# Frumkin-corrected Tafel slope: limits and scaling for Zn²⁺ at zinc amalgam

## Premises and conventions

A planar electrode at potential $E$ reduces an ion of signed charge number $z$, passing $n$ electrons per ion. For Zn²⁺ + 2e⁻ → Zn(Hg), $z=n=2$. We write $i$ for the cathodic partial current density and set $f=F/RT$. The potential $\phi_2$ of the outer Helmholtz plane (OHP) is measured from the solution outside the diffuse layer, where the reactant concentration is $c_R$.

1. The first electron transfer determines the rate. It is first order in the ion at the OHP, is driven by $E-\phi_2$, and has a constant true transfer coefficient $0<\alpha<1$.
2. The ions are point charges with Boltzmann distributions in a medium of constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
3. No ion is specifically adsorbed. The compact layer has a constant capacitance per area $C_H$, and the potential of zero charge $E_z$ is independent of the salt concentrations.
4. A 1:1 perchlorate of concentration $c$ sets the diffuse layer. The reactant is a trace, so $c$ is the ionic strength.
5. The concentration $c_R$ is independent of $E$.

The last two sections relax premises 4 and 5.

## The corrected slope

With $u=f\phi_2$, the reactant concentration at the OHP is $c_Re^{-zu}$. For a rate constant $k_0$ referred to a fixed potential $E_0$,

$$|i|=nFk_0\,c_Re^{-zu}\,e^{-\alpha f(E-\phi_2-E_0)}=nFk_{\rm app}c_R,\qquad k_{\rm app}=k_0\,e^{-\alpha f(E-E_0)-(z-\alpha)u}. \tag{1}$$

Differentiating the logarithm at fixed $c_R$ gives

$$\frac{d\ln|i|}{dE}=-\frac{F}{RT}\,\alpha_{\rm app},\qquad \alpha_{\rm app}=\alpha+(z-\alpha)\,g,\qquad g=\frac{d\phi_2}{dE}. \tag{2}$$

We call $(z-\alpha)g$ the Frumkin term. The Tafel slope, taken positive, is $b=-dE/d\log_{10}|i|=\ln 10/(f\alpha_{\rm app})$.

## Dimensional analysis

The factor $g$ depends on five quantities: $E-E_z$, $RT/F$, $\varepsilon$, $C_H$ and $Fc$. They contain three independent dimensions (charge, voltage and length), which leaves two dimensionless groups:

$$v=f(E-E_z),\qquad \lambda=\frac{\varepsilon\kappa}{C_H}=\sqrt{\frac{c}{c^*}},\qquad \kappa^2=\frac{2Ffc}{\varepsilon},\qquad c^*=\frac{C_H^2}{2\varepsilon Ff}.$$

Here $1/\kappa$ is the Debye length, and $\lambda$ is the ratio of the diffuse-layer capacitance at zero charge to $C_H$.

Let $\psi(x)$ be $f$ times the potential at a distance $x$ from the OHP. The Poisson–Boltzmann equation $\psi''=\kappa^2\sinh\psi$ has the first integral $\psi'=-2\kappa\sinh(\psi/2)$ for a field that vanishes far away. By Gauss's law the electrode charge density is $\sigma=(2\varepsilon\kappa/f)\sinh(u/2)$. Adding the two potential drops, $E-E_z=\sigma/C_H+\phi_2$, gives

$$v=u+2\lambda\sinh(u/2). \tag{3}$$

Thus $u$ has the sign of $v$, and $g=du/dv$ is even in $v$. With $w=|v|$ and $y=|u|$,

$$g=\frac{1}{1+\lambda\cosh(y/2)}=\frac{1}{1+\sqrt{\lambda^2+(w-y)^2/4}}. \tag{4}$$

Since $0<g<1$, the apparent coefficient $\alpha_{\rm app}=(1-g)\alpha+gz$ is a weighted mean of $\alpha$ and $z$. For Zn²⁺ it lies between $\alpha$ and 2 and peaks at $E_z$.

## Limits in potential

**Near zero charge, $w\to0$.** Equation (3) expands to $v=(1+\lambda)u+\lambda u^3/24+\dots$ Inverting and differentiating,

$$u=\frac{v}{1+\lambda}-\frac{\lambda v^3}{24(1+\lambda)^4}+O(v^5),\qquad g=\frac{1}{1+\lambda}-\frac{\lambda v^2}{8(1+\lambda)^4}+O(v^4). \tag{5}$$

At $E_z$ the correction to the current vanishes, because $u=0$. The correction to the slope is at its largest there.

**Strongly charged electrode, $w\to\infty$.** For large $y$, equation (3) becomes $y\simeq2\ln[(w-y)/\lambda]$. Put $L=2\ln(w/\lambda)$ and take $w$ much larger than $1$, $\lambda^2$ and $L$. One iteration gives $y\simeq L-2L/w$. The second form of (4) becomes $g\simeq2/(w-y+2)$, so

$$g\simeq\frac{2}{w}\left[1+\frac{L-2}{w}\right]. \tag{6}$$

The Frumkin term decays as $2(z-\alpha)/w$. The salt concentration first enters through the logarithm in the correction. On the negative side, $v=-w$, the leading form of (1) is an exponential multiplied by a power:

$$|i|\propto c_R\,(w/\lambda)^{2(z-\alpha)}\,e^{\alpha w}.$$

## Limits in ionic strength

**Dilute solution, $\lambda\to0$ at fixed $w$.** To first order $y=w-2\lambda\sinh(w/2)$, whence

$$g=1-\lambda\cosh(w/2)+O(\lambda^2).$$

The expansion requires $\lambda\cosh(w/2)\ll1$. The applied potential then falls across the diffuse layer and changes the concentration at the OHP, while the driving potential $E-\phi_2$ stays constant at leading order. Accordingly $\alpha_{\rm app}\to z$, whatever the value of $\alpha$.

**Concentrated solution, $\lambda\to\infty$ at fixed $w$.** Now $y\simeq w/\lambda$, so $\cosh(y/2)=1+O(\lambda^{-2})$ and

$$g=\frac1\lambda-\frac1{\lambda^2}+O(\lambda^{-3}).$$

The Frumkin term falls as $c^{-1/2}$.

**Both large, $w/\lambda$ fixed.** To leading order $y$ equals $y_0=2\,\mathrm{arsinh}(w/2\lambda)$. Expanding the square root in (4) about $S=\sqrt{\lambda^2+w^2/4}$ gives

$$\frac1g=S+1-\frac{w\,y_0}{4S}+O(\lambda^{-1}).$$

The leading term $g\simeq1/S$ joins the forms $1/\lambda$ and $2/w$, which cross at $w=2\lambda$.

## Crossovers and the role of ion charge

By (4), $g$ takes the value $1/(1+m)$ where $\lambda\cosh(y/2)=m$. Substitution in (3) locates this point at

$$w_m=2\,\mathrm{arcosh}(m/\lambda)+2\sqrt{m^2-\lambda^2},\qquad \lambda\le m. \tag{7}$$

For $\lambda>m$, $g$ is below that value at every potential. Three choices of $m$ mark crossovers.

- **Equal capacitances, $m=1$.** Here $g=1/2$, and $\alpha_{\rm app}$ is midway between $\alpha$ and $z$. The point exists for $c\le c^*$. For small $\lambda$ it lies at $w_1=2\ln(2/\lambda)+2+O(\lambda^2)$, so the region with $\alpha_{\rm app}$ near $z$ widens logarithmically on dilution.
- **Doubled coefficient, $m=(z-2\alpha)/\alpha$.** For a cation with $z>2\alpha$, the Frumkin term equals $\alpha$ here and exceeds it for $w<w_m$. This window exists for $c<m^2c^*$.
- **Reversed slope, $m=|z|/\alpha$.** For an anion, $\alpha_{\rm app}$ passes through zero here. For $w<w_m$ the current decreases as $E$ is made more negative.

A neutral reactant has $\alpha_{\rm app}=\alpha(1-g)$, because the diffuse layer takes part of the applied potential even when it leaves the concentration unchanged.

| Regime | Conditions | Leading $g$ | Leading $\alpha_{\rm app}$ |
|---|---|---|---|
| Dilute | $\lambda\cosh(w/2)\ll1$ | $1$ | $z$ |
| Concentrated | $\lambda\gg1$, $w\ll2\lambda$ | $1/\lambda$ | $\alpha+(z-\alpha)\sqrt{c^*/c}$ |
| Strongly charged | $w\gg1,\lambda,L$ | $2/w$ | $\alpha+2(z-\alpha)/w$ |

## Adding salt at fixed potential

Since $\lambda\propto c^{1/2}$, differentiating (3) at fixed $v$ gives $\partial u/\partial\ln c=-\lambda g\sinh(u/2)$. Equation (1) then yields an apparent reaction order in the supporting salt:

$$p=\frac{\partial\ln|i|}{\partial\ln c}=(z-\alpha)(1-g)\tanh(u/2). \tag{8}$$

Near $E_z$, $p\simeq(z-\alpha)\lambda v/[2(1+\lambda)^2]$. On a strongly negative electrode, $p\simeq-(z-\alpha)(1-2/w)$. Added salt therefore slows Zn²⁺ reduction negative of $E_z$ and speeds it positive of $E_z$.

The same differentiation applied to (4) gives

$$\frac{\partial\alpha_{\rm app}}{\partial\ln c}=-\frac{z-\alpha}{2}\,\lambda\,[\lambda+\cosh(y/2)]\,g^3.$$

For $z>\alpha$ this is negative at every potential, so added salt raises $b$. At large $w$ it tends to $-2(z-\alpha)/w^2$, which decays faster than the Frumkin term itself. A slope that is insensitive to $c$ can thus still differ from the uncorrected slope.

## Numbers for a model amalgam electrode

Take $T$ = 298 K and $z$ = 2. The assumed model parameters are $\alpha$ = 0.5, $\varepsilon_r$ = 80, $C_H$ = 0.2 F/m² and a working potential $E-E_z$ = −0.5 V. All numbers below belong to this model, with 1 mM = 1 mol/m³.

The scales are $RT/F$ = 25.7 mV and $c^*$ = 7.51 mM, and the working potential has $w$ = 19.5. The uncorrected slope $\ln10/(f\alpha)$ is 118 mV per decade. The table follows from solving (3) for each concentration. Its last column has $\lambda^2/w$ = 0.68 and lies outside the range of (6).

| Quantity | $c$ = 1 mM | $c$ = 10 mM | $c$ = 100 mM |
|---|---|---|---|
| $1/\kappa$ (nm) | 9.71 | 3.07 | 0.971 |
| $\lambda$ | 0.365 | 1.15 | 3.65 |
| **At $E_z$** | | | |
| $\alpha_{\rm app}$ | 1.60 | 1.20 | 0.823 |
| $b$ (mV per decade) | 37.0 | 49.4 | 71.9 |
| **At the working potential** | | | |
| $\phi_2$ (mV) | −181 | −130 | −79.5 |
| $g$ from (4) | 0.139 | 0.121 | 0.100 |
| $g$ from (6) | 0.134 | 0.122 | 0.110 |
| $\alpha_{\rm app}$ | 0.708 | 0.681 | 0.651 |
| $b$ (mV per decade) | 83.5 | 86.9 | 90.9 |
| $p$ from (8) | −1.29 | −1.30 | −1.23 |

Going from the lowest to the highest concentration multiplies $b$ at $E_z$ by 1.94 and leaves the current there unchanged. At the working potential the same step raises $b$ by 8.8 % and divides the current by 380.

The most dilute solution has $c<c^*$ and reaches $g=1/2$ at $|E-E_z|$ = 133 mV. The window with $\alpha_{\rm app}>2\alpha$ closes at $c$ = 30.1 mM. At 10 mM it extends 143 mV to either side of $E_z$.

The apparent coefficient $\alpha_{\rm app}$ from (2)–(4) is plotted against $E-E_z$ for the three salt concentrations, with $z$ = 2, $\alpha$ = 0.5 and the other model parameters fixed. Added salt lowers the peak at $E_z$, and at 100 mM the whole curve lies below $2\alpha$. Far from $E_z$ the curves draw together while remaining above $\alpha$, so the Frumkin correction persists where the slope depends only weakly on $c$.

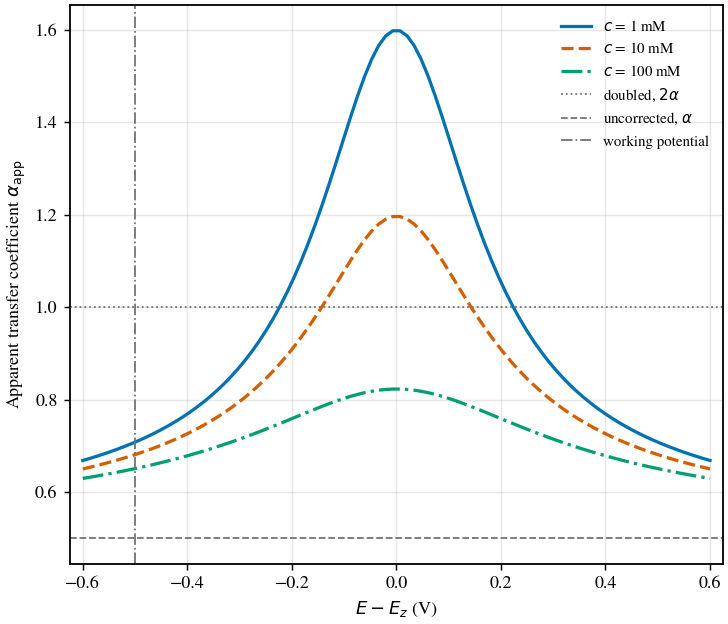

## Limit of the trace approximation

Let Zn(ClO₄)₂ contribute to the diffuse layer. This adds the group $\rho=c_R/c$, with $\kappa$ and $\lambda$ still defined by $c$. The Poisson–Boltzmann equation and its first integral become

$$\psi''=\kappa^2\left[\sinh\psi+\rho\,(e^{\psi}-e^{-2\psi})\right],\qquad \psi'^2=4\kappa^2\sinh^2(\psi/2)\left[1+\rho\,(2+e^{-\psi})\right].$$

On the negative side, define $\eta=\rho(2+e^{y})$ and the reduced compact-layer drop $q=f|\sigma|/C_H$. Then

$$w=y+q,\qquad q=2\lambda\sinh(y/2)\sqrt{1+\eta},\qquad \frac1g=1+\frac q2\left[\coth\frac y2+\frac{\rho e^y}{1+\eta}\right]. \tag{9}$$

Equation (2) holds with this $g$, since its derivation did not use premise 4. That premise requires $\eta\ll1$, which is stricter than $\rho\ll1$.

**Small $\eta$.** At fixed $w$, the first-order shift of $y$ is $-gq\eta/2$, with all factors evaluated at the trace solution. Differentiating with respect to $w$ gives the shift of $g$:

$$\delta g=-\frac g2\,\frac{d(gq\eta)}{dy}.$$

On a strongly charged electrode $gq\to2$ and $d\eta/dy\simeq\eta$, so $\delta g/g\simeq-\eta$.

**Large $\eta$.** When $\rho e^y\gg1$ and $e^y\gg1$, $q\simeq\lambda\sqrt\rho\,e^y$. Hence $g\simeq1/(1+q)$, which tends to $1/w$. Screening by the divalent ion halves the limiting Frumkin term.

**Crossover.** Setting $\eta=1$ with the trace value of $y$ gives $c_R^\times=c/(2+e^y)$. It scales as $c^2$ on a strongly charged electrode, where $e^y\simeq(w/\lambda)^2$. At the working potential $c_R^\times$ is 8.6 × 10⁻⁴, 0.063 and 4.1 mM for the three columns, and the working-potential entries require $c_R\ll c_R^\times$. For $c_R$ = 0.01 mM in 10 mM perchlorate, (9) gives $\alpha_{\rm app}$ = 0.662, against the trace value 0.681.

## Limit of fixed outer concentration

Return to a trace reactant and replace its Boltzmann distribution by steady Nernst–Planck transport, with constant diffusion coefficient $D$, in the equilibrium profile $\psi(x)$. Its concentration $C(x)$ is held at $c_R$ at a distance $\ell\gg1/\kappa$. The flux toward the electrode is

$$J=De^{-z\psi}\,\frac{d(Ce^{z\psi})}{dx}.$$

Integration gives $J(\ell+\Delta)/D=c_R-C(0)e^{zu}$, where $\Delta=\int_0^\infty(e^{z\psi}-1)\,dx$. For $z=2$, changing variable with $\psi'=-2\kappa\sinh(\psi/2)$ yields

$$\kappa\Delta=\tfrac23\left(e^{3u/2}-1\right)+2\left(e^{u/2}-1\right).$$

Negative of $E_z$, therefore, $|\Delta|/\ell<8/(3\kappa\ell)$. For an assumed $\ell$ = 10 µm at $c$ = 10 mM, this bound is 8.2 × 10⁻⁴.

Take as a further premise that the deposited zinc is not reoxidized. The net flux then equals the cathodic rate, $J=|i|/nF$, and the rate law reads $J=k_{\rm app}C(0)e^{zu}$. Eliminating $C(0)$ and working to zeroth order in $1/\kappa\ell$ on the negative side,

$$J=\frac{k_{\rm app}c_R}{1+\mathrm{Da}},\qquad -\frac1f\frac{d\ln|i|}{dE}=\frac{\alpha_{\rm app}}{1+\mathrm{Da}},\qquad \mathrm{Da}=\frac{k_{\rm app}\ell}{D}.$$

For a small Damköhler number $\mathrm{Da}$, the coefficient is $\alpha_{\rm app}(1-\mathrm{Da})$ to first order, and (2) is recovered as $\mathrm{Da}\to0$. For large $\mathrm{Da}$ it falls as $(\alpha_{\rm app}/\mathrm{Da})(1-1/\mathrm{Da})$, and the current approaches the limit $nFDc_R/\ell$. At the crossover $\mathrm{Da}=1$, the current is half this limit and the Tafel slope is twice the Frumkin-corrected value.